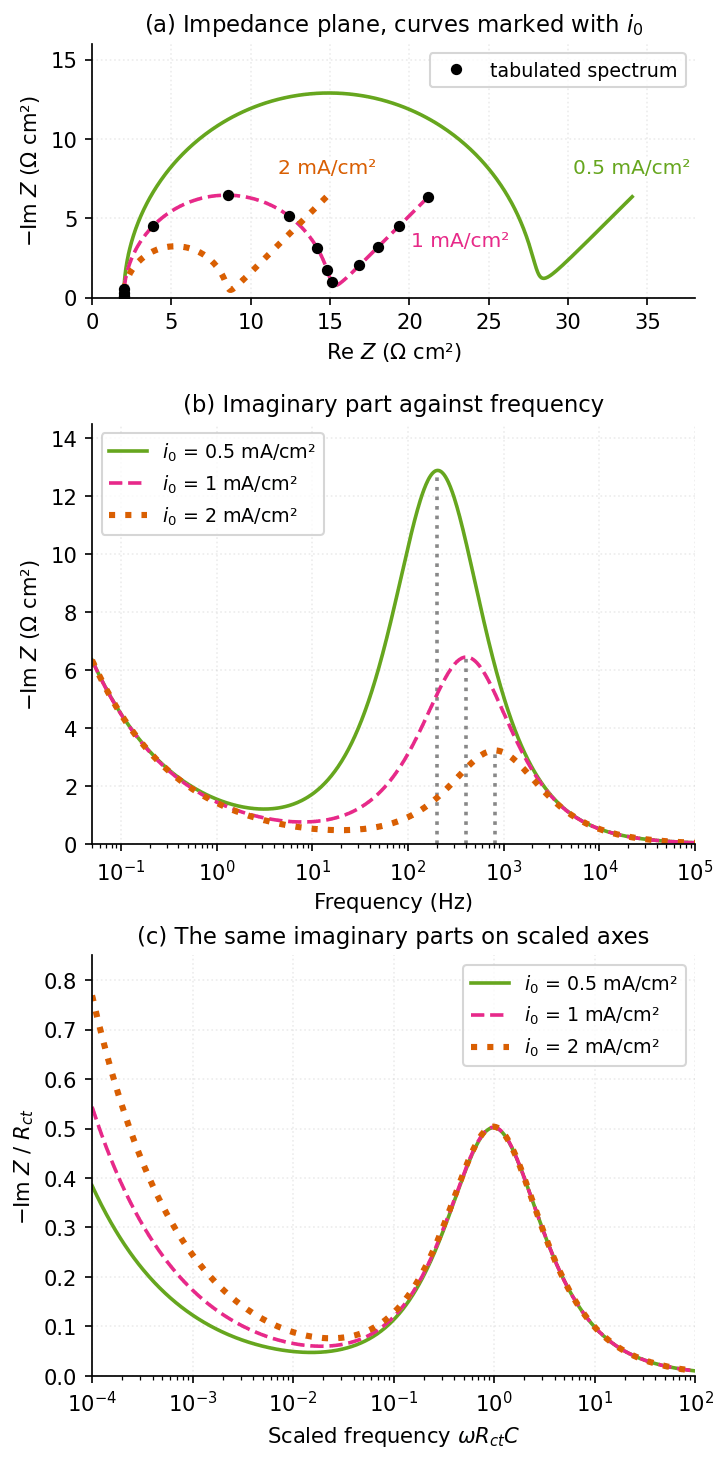

**Interfacial capacitance from an impedance peak.** The capacitance $C$ of an electrode surface can be estimated from one peak in the imaginary part of its impedance $Z$. The example is a calculated zinc electrode at equilibrium in a dilute (5 mM) Zn²⁺ solution. In the model circuit, $C$ lies in parallel with a branch containing charge transfer and diffusion, and the solution resistance is in series with both. The three exchange current densities $i_0$ are illustrative choices.

Near the peaks in panel (b), diffusion contributes little, and the interface behaves almost as a resistor $R_{ct}$ in parallel with $C$. For such a pair,

$$-\mathrm{Im}\,Z=R_{ct}\,\frac{x}{1+x^2},\qquad x=\omega R_{ct}C,$$

where $\omega=2\pi f$ and $f$ is the frequency. The maximum lies at $x=1$ and has height $h=R_{ct}/2$. Eliminating $R_{ct}$ gives

$$C=\frac{1}{4\pi f_{\text{peak}}\,h}.$$

The dashed magenta peak lies near 400 Hz, so $1/(4\pi f_{\text{peak}})\approx2.0\times10^{-4}$ s. Dividing this by the peak height, read from the vertical axis in Ω cm², gives $C$ in F/cm²: about 30 μF/cm².

The other two peaks test the estimate. The charge-transfer resistance is $R_{ct}=RT/(nFi_0)$, with $n=2$ electrons transferred per zinc atom, $R$ the gas constant, $T$ the temperature and $F$ the Faraday constant. Faster exchange therefore lowers the peak and moves it to higher frequency, while the product $f_{\text{peak}}h$ stays nearly constant. All three peaks yield the same capacitance within reading accuracy. The merging of the curves on the far right of panel (b) has the same origin: there the capacitor carries nearly all the alternating current, and $-\mathrm{Im}\,Z\approx1/(\omega C)$ no longer depends on $i_0$.

Panel (c) shows where the two-element description ends. Dividing by $R_{ct}$ and using $x$ as the frequency axis brings the peaks together, but the curves fan out on the left. Diffusion dominates the imaginary part there, contributing $\sigma/\sqrt{\omega}$, where $\sigma$ is the same for all three curves. On the scaled axes this becomes

$$\frac{\sigma}{R_{ct}\sqrt{\omega}}=\sigma\sqrt{\frac{C}{xR_{ct}}}\propto\sqrt{i_0}\quad\text{at fixed }x.$$

A fourfold increase in $i_0$ should thus double the height, as a comparison of the solid green and dotted orange curves at the left edge confirms. The peak formula requires this diffusion tail to be small at the maximum.

It also requires an ideal capacitor. Real electrodes often show a flattened arc in the impedance plane of panel (a), whose height is less than half its width; $h=R_{ct}/2$ then fails, and the formula gives only an apparent capacitance.